# The oxygen-pressure window for a crystalline oxide on bare silicon

An oxide in direct contact with silicon needs enough oxygen to keep its metal oxidized, yet so little that the silicon forms no SiO₂. A two-site model gives the pressure range that meets both demands.

## Premises and conventions

Take a model oxide MO, with the stoichiometry of MgO, on Si(001). Write both oxidation reactions **per mole of O₂**:

$$2\,\mathrm{M}+\mathrm{O_2}\to 2\,\mathrm{MO}\quad(g_\mathrm{M}),\qquad \mathrm{Si}+\mathrm{O_2}\to\mathrm{SiO_2}\quad(g_\mathrm{Si}).$$

Here $g_\mathrm{M}$ and $g_\mathrm{Si}$ are standard Gibbs energies of formation at temperature $T$ and standard pressure $p_0$ = 10⁵ Pa. A negative value favors the oxide at $p_0$. The premises are:

- The system is in equilibrium with ideal O₂ gas at pressure $p$.
- M, MO, Si and SiO₂ are pure condensed phases of unit activity, with pressure-independent Gibbs energies.
- Silicides, silicates, volatile SiO and any other oxide of the metal are excluded.
- Surface, interface and strain energies are omitted, so the wafer orientation does not enter.

With $x=p/p_0$ and the gas constant $R$, the chemical potential of O₂ lies $RT\ln x$ above its standard value. Oxidizing material $i$ (M or Si) therefore changes the Gibbs energy per mole of O₂ by

$$g_i-RT\ln x=RT\ln\frac{x_i}{x},\qquad x_i\equiv e^{g_i/RT}.$$

## Two sites, four states

Let one site hold $2N$ metal atoms and the other $N$ silicon atoms. Each site is either unoxidized or oxidized as a whole, taking $N$ molecules of O₂ from the gas. The smallest case is $N=1$. Relative to the unoxidized site, the oxidized one has the Boltzmann weight

$$w_i=e^{-N(g_i-RT\ln x)/RT}=(x/x_i)^N.$$

| Metal site | Silicon site | Weight |
|---|---|---|
| M | Si | $1$ |
| **MO** | **Si** | $w_\mathrm{M}$ |
| M | SiO₂ | $w_\mathrm{Si}$ |
| MO | SiO₂ | $w_\mathrm{M}w_\mathrm{Si}$ |

The second state is the target: oxide on bare silicon. It outweighs the first if $w_\mathrm{M}>1$ and the fourth if $w_\mathrm{Si}<1$. Together these conditions make it outweigh the third. For every $N$, the target is thus the single most probable state if and only if

$$\boxed{e^{g_\mathrm{M}/RT}<\frac{p}{p_0}<e^{g_\mathrm{Si}/RT}}$$

This window exists if and only if $\Delta\equiv g_\mathrm{Si}-g_\mathrm{M}>0$. Its width is $\Delta/(RT\ln 10)$ decades of pressure.

The four weights sum to $(1+w_\mathrm{M})(1+w_\mathrm{Si})$, so the target has the probability

$$P=\frac{1}{(1+1/w_\mathrm{M})(1+w_\mathrm{Si})}.$$

The product of $1/w_\mathrm{M}$ and $w_\mathrm{Si}$ is $e^{-N\Delta/RT}$, independent of pressure. The denominator is therefore smallest when the two are equal, which gives

$$x_*=\sqrt{x_\mathrm{M}x_\mathrm{Si}},\qquad P_\mathrm{max}=\left(1+e^{-N\Delta/2RT}\right)^{-2}.$$

For $\Delta\le0$, no pressure lifts $P$ above 1/4. For $\Delta>0$ and $N\to\infty$, $P$ tends to 1 inside the window and to 0 beyond either edge.

## Comparison with the general statement

Now take macroscopic amounts and an oxide of any stoichiometry, still assuming that the metal forms no other oxide. Write its formation reaction again per mole of O₂. Let $n_i$ be the moles of O₂ needed to oxidize material $i$ completely, and $\xi_i$ its oxidized fraction. Relative to the unoxidized state, the Gibbs energy of the solids plus the gas reservoir is

$$G=n_\mathrm{M}\xi_\mathrm{M}(g_\mathrm{M}-RT\ln x)+n_\mathrm{Si}\xi_\mathrm{Si}(g_\mathrm{Si}-RT\ln x).$$

This is linear on the square $0\le\xi_i\le1$, whose corners are the four states of the model. Its unique minimum lies at $\xi_\mathrm{M}=1$, $\xi_\mathrm{Si}=0$ when the first bracket is negative and the second positive. These are the boxed inequalities: the two-site model has the same edges as the bulk system.

## Numbers

Write $g_i=h_i-Ts_i$ with assumed, constant enthalpies and entropies of formation per mole of O₂:

- Metal: $h_\mathrm{M}$ = −1200 kJ/mol and $s_\mathrm{M}$ = −220 J/(mol K).
- Silicon: $h_\mathrm{Si}$ = −900 kJ/mol and $s_\mathrm{Si}$ = −180 J/(mol K).

The results belong to this model and are not data for MgO or silicon.

| $T$ (K) | $\Delta$ (kJ/mol) | Lower edge (Pa) | Upper edge (Pa) | Width (decades) |
|---|---|---|---|---|
| 500 | 280 | 1.4 × 10⁻¹⁰⁹ | 2.4 × 10⁻⁸⁰ | 29.3 |
| 700 | 272 | 8.9 × 10⁻⁷⁴ | 1.8 × 10⁻⁵³ | 20.3 |
| 900 | 264 | 7.0 × 10⁻⁵⁴ | 1.5 × 10⁻³⁸ | 15.3 |

Across these temperatures, heating raises both edges and reduces the width in decades.

The window appears as a rising band that narrows from 29.3 decades at 500 K to 15.3 decades at 900 K when its edges $p_0x_\mathrm{M}$ and $p_0x_\mathrm{Si}$ are plotted logarithmically against $T$, with the assumed $h_i$ and $s_i$ held fixed. Between the curves MO is stable on bare silicon; below them neither material is oxidized, and above them both are. The horizontal line marks a chamber pressure of 10⁻⁶ Pa, which lies far above the window throughout this range.

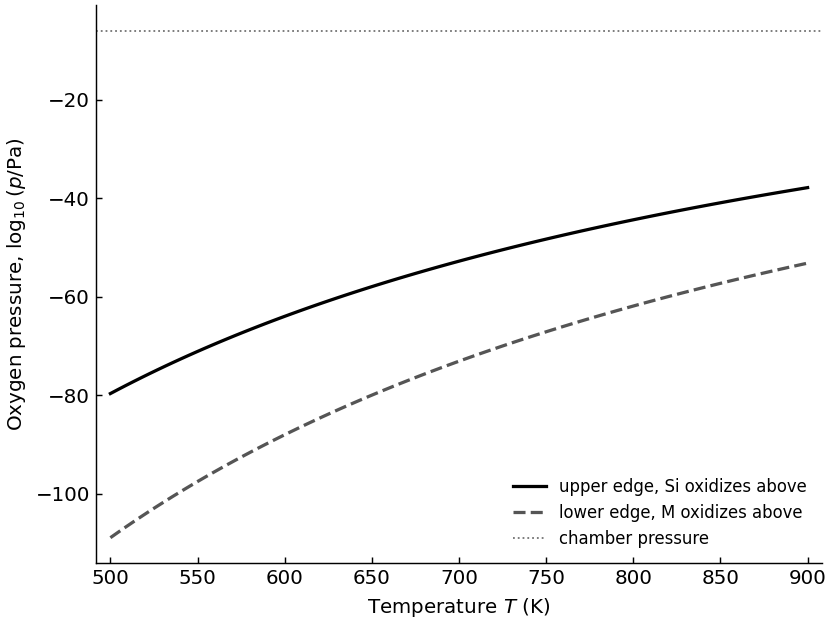

## Consequences for growth

**Oxygen supply.** At 700 K, a chamber pressure of 10⁻⁶ Pa lies 46.8 decades above the upper edge. Oxidizing silicon then changes the Gibbs energy by −627 kJ per mole of O₂, and the equilibrium state contains both oxides.

**A sealed stack.** Disconnect the gas and leave $N$ molecules' worth of oxygen on the two sites. The second and third states remain, with the probability ratio $w_\mathrm{M}/w_\mathrm{Si}=e^{N\Delta/RT}$. Correspondingly, the reaction

$$2\,\mathrm{MO}+\mathrm{Si}\to2\,\mathrm{M}+\mathrm{SiO_2}$$

costs the Gibbs energy $\Delta$. An open window thus means that the sealed oxide is stable against this reduction by silicon.

**Metal supply.** Replace the condensed metal by a reservoir of its vapor at activity $a\le1$, the ratio of its pressure to the saturation pressure for an ideal vapor. Two metal atoms react per O₂, so $g_\mathrm{M}$ becomes $g_\mathrm{M}-2RT\ln a$. The lower edge rises to $p_0x_\mathrm{M}/a^2$ while the upper edge stays fixed. The window remains open for

$$a>e^{-\Delta/2RT},$$

which in the model at 700 K requires a metal activity above 7.1 × 10⁻¹¹.